# Defect-limited selective thickness: Ru particles on SiO₂ beside a Ru growth area

In area-selective atomic layer deposition, Ru is meant to grow on a growth area and not on the adjacent SiO₂. Nuclei on the SiO₂ reduce the selectivity $S$ as deposition proceeds. This derivation gives the loss $1-S$ as a function of film thickness, and the thickness at which a specified loss is reached. It treats two sources of nuclei: defects present at the start, and nuclei created in every cycle.

## Premises and conventions

1. **Growth area.** The film starts in the first cycle and gains a thickness $G$ per cycle. After $n\ge 1$ cycles its thickness is $h=Gn$.
2. **Particle shape.** Each nucleus on SiO₂ starts with zero radius and grows as a hemisphere whose flat base lies on the SiO₂. Its radius increases by the same $G$ per cycle.
3. **Initial defects.** There are $N_0$ nuclei per unit area of SiO₂ at $n=0$.
4. **Continuing nucleation.** Each cycle creates $J$ further nuclei per unit area of SiO₂, with $J$ constant. A nucleus created in cycle $j$ has zero radius at the end of that cycle, so its radius after cycle $n$ is $G(n-j)$.
5. **No overlap.** The hemispheres do not intersect.
6. **Equal density.** Particles and film contain the same number of Ru atoms per unit volume. Amounts of Ru can then be compared as volumes.

Let $\theta_G$ and $\theta_N$ be the deposited Ru volumes per unit substrate area on the growth area and on the SiO₂. Both are lengths. The selectivity is defined as

$$S=\frac{\theta_G-\theta_N}{\theta_G+\theta_N}.$$

The cycle number is a pure number. Thus $G$ is a length, and $N_0$ and $J$ are both inverse areas.

## Step 1: From selectivity to a volume ratio

Define $r=\theta_N/\theta_G$. Dividing the numerator and denominator of $S$ by $\theta_G$ gives

$$S=\frac{1-r}{1+r},\qquad 1-S=\frac{2r}{1+r}.$$

Since $r\ge 0$, it follows that $1-S\le 2r$. The ratio of $1-S$ to $2r$ is $1/(1+r)$, which tends to 1 as $r\to0$. Hence $1-S\approx 2r$ for $r\ll1$.

The factor 2 comes from the definition of $S$: the unwanted deposit lowers the numerator and raises the denominator.

## Step 2: Volume of one particle

A hemisphere of radius $\rho$ has a curved area $2\pi\rho^2$. Increasing its radius by $d\rho$ adds the volume $2\pi\rho^2\,d\rho$. A particle of radius $R$ therefore has the volume

$$V(R)=\int_0^R 2\pi\rho^2\,d\rho=\frac{2\pi}{3}R^3.$$

## Step 3: Loss from initial defects

All initial nuclei have the radius $Gn=h$. Because they do not overlap, their volumes add:

$$\theta_{N,0}=N_0V(h)=\frac{2\pi}{3}N_0h^3.$$

Division by $\theta_G=h$ gives

$$r_0=\frac{2\pi}{3}N_0h^2.$$

With $1-S\approx2r$, initial defects alone give

$$\boxed{1-S\approx\frac{4\pi}{3}N_0h^2}$$

The particle volume grows as $h^3$ while the film grows as $h$, which leaves the square of the thickness.

## Step 4: Loss from continuing nucleation

Nuclei created in different cycles have different radii. Summing their volumes gives

$$\theta_{N,J}=\frac{2\pi}{3}JG^3\sum_{j=1}^{n}(n-j)^3.$$

With $k=n-j$, the sum runs over the cubes from $k=0$ to $k=n-1$:

$$\sum_{k=0}^{n-1}k^3=\frac{n^2(n-1)^2}{4}=\frac{n^4}{4}\left(1-\frac1n\right)^2.$$

Substituting this sum and $n=h/G$ yields

$$\theta_{N,J}=\frac{\pi J h^4}{6G}\left(1-\frac1n\right)^2.$$

Division by $\theta_G=h$ gives

$$r_J=\frac{\pi J h^3}{6G}\left(1-\frac1n\right)^2.$$

The squared bracket tends to 1 as $n\to\infty$. For $n\gg1$ and $r_J\ll1$, continuing nucleation alone therefore gives

$$\boxed{1-S\approx\frac{\pi J h^3}{3G}}$$

The same leading volume follows if nucleation is treated as continuous in the cycle number $u$:

$$\int_0^{h/G}J\,\frac{2\pi}{3}(h-Gu)^3\,du=\frac{\pi Jh^4}{6G}.$$

## Step 5: Both sources together

The volumes from the two sources add, so $r=r_0+r_J$. Two inequalities have appeared: $1-S\le2r$ and $(1-1/n)^2\le1$. Together they give

$$1-S\le\frac{4\pi}{3}N_0h^2+\frac{\pi Jh^3}{3G}.$$

Under the stated premises, the approximate formulas thus never understate the loss. A thickness that keeps the right-hand side within the specification also keeps the actual loss within it.

The second term divided by the first is

$$\frac{\pi Jh^3/(3G)}{4\pi N_0h^2/3}=\frac{Jh}{4GN_0}=\frac{Jn}{4N_0}.$$

The two terms are equal when $Jn=4N_0$. New nuclei must outnumber the initial ones by four to one to contribute equally, because they have had fewer cycles in which to grow.

## Step 6: Allowed thickness

Let $\varepsilon$ be the largest permitted value of $1-S$. Setting each approximate loss equal to $\varepsilon$ and solving for $h$ gives the two separate limits

$$h_0=\left(\frac{3\varepsilon}{4\pi N_0}\right)^{1/2},\qquad
h_J=\left(\frac{3G\varepsilon}{\pi J}\right)^{1/3}.$$

At fixed $\varepsilon$ and $G$, the allowed thickness scales as $N_0^{-1/2}$ or as $J^{-1/3}$. Doubling it requires reducing $N_0$ to 1/4 of its value in the first case, and $J$ to 1/8 of its value in the second.

When both sources act, dividing the combined bound by $\varepsilon$ gives the condition for the allowed thickness $h_c$:

$$\left(\frac{h_c}{h_0}\right)^2+\left(\frac{h_c}{h_J}\right)^3=1.$$

The left side rises steadily from zero with $h_c$, so there is one positive solution. Both terms are positive and sum to 1, so each is less than 1. Hence $h_c$ is smaller than both $h_0$ and $h_J$.

## Step 7: Area covered by the particles

The no-overlap premise requires enough SiO₂ area for all the particle bases. The initial nuclei cover the area fraction $\pi N_0h^2$. The later nuclei cover

$$\pi JG^2\sum_{k=0}^{n-1}k^2=\pi JG^2\,\frac{n(n-1)(2n-1)}{6}\le\frac{\pi Jh^3}{3G}.$$

The inequality holds because $n(n-1)(2n-1)/6=n^3/3-n(3n-1)/6$, and the subtracted term is positive. The total covered fraction $\phi$ therefore satisfies

$$\phi\le\pi N_0h^2+\frac{\pi Jh^3}{3G}\le\frac{4\pi}{3}N_0h^2+\frac{\pi Jh^3}{3G}.$$

For $h\le h_c$ the right-hand side is at most $\varepsilon$, and so is the covered fraction.

A small covered fraction does not by itself prevent two nuclei from lying close together. Suppose some hemispheres do intersect and the deposit is their union. The volume of a union is at most the sum of the separate volumes, so the upper bound on $1-S$ from Step 5 still holds.

## Numerical illustration

Consider a model Ru process beside SiO₂, with these assumed parameters:

- growth per cycle $G$ = 0.05 nm
- initial defect density $N_0$ = 10¹⁰ cm$^{-2}$
- new nuclei per cycle $J$ = 10⁸ cm$^{-2}$

The specification is $1-S\le\varepsilon$ with $\varepsilon$ = 0.01.

The separate limits are $h_0$ = 4.89 nm for initial defects alone and $h_J$ = 7.82 nm for continuing nucleation alone. Solving the combined condition gives

$h_c$ = **4.42 nm**.

Deposition proceeds in whole cycles, so $h_c/G$ is rounded down to 88 cycles. The film thickness is then 4.40 nm. At this point the ratio $Jn/(4N_0)$ is 0.220, so the initial defects contribute the larger part of the loss.

The result can be checked with $1-S=2r/(1+r)$ and the full cycle sum from Step 4:

- after 88 cycles, $1-S$ = 0.009805, which meets the specification
- after 89 cycles, $1-S$ = 0.01005, which exceeds it

Since $r_0$ and $r_J$ both increase with $n$, 88 cycles is the largest permitted number in this model.

The allowed thickness $h_c$ is plotted against the initial defect density $N_0$, together with the separate limits $h_0$ and $h_J$, for fixed $G$ = 0.05 nm, $J$ = 10⁸ cm$^{-2}$ and $\varepsilon$ = 0.01. At high $N_0$ it follows $h_0$, while at low $N_0$ it levels off just below $h_J$, where removing more initial defects gains almost no thickness.

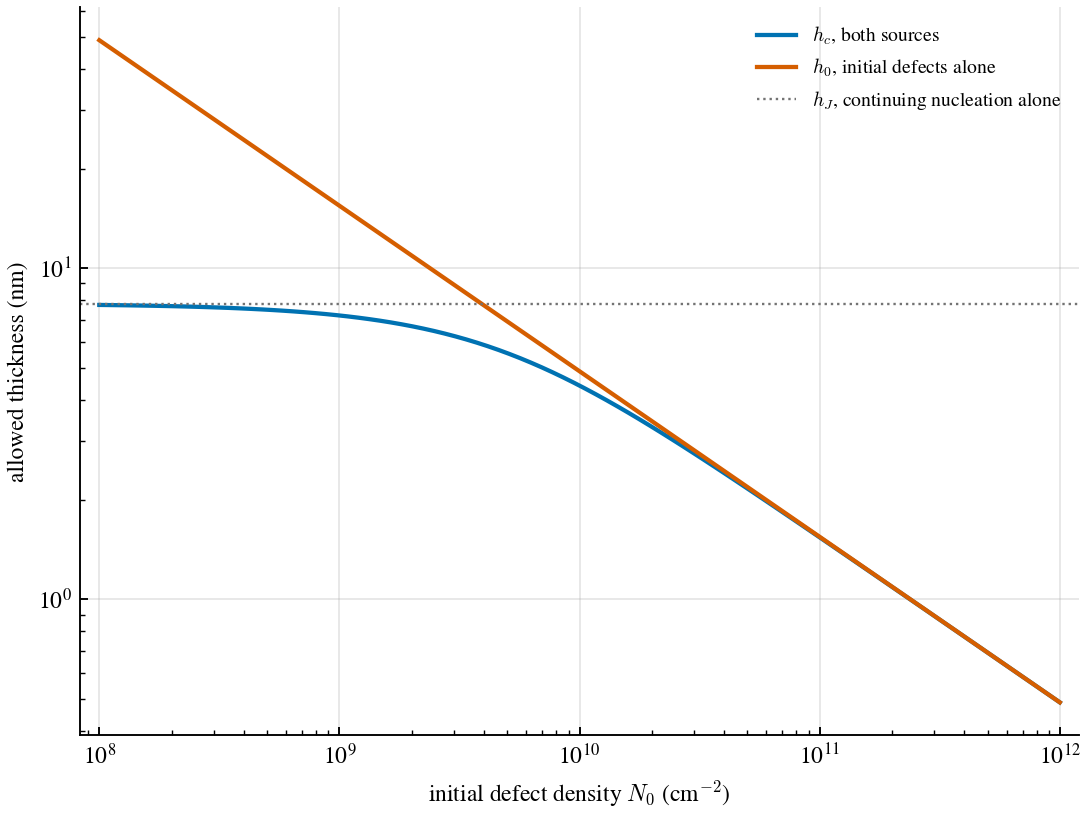

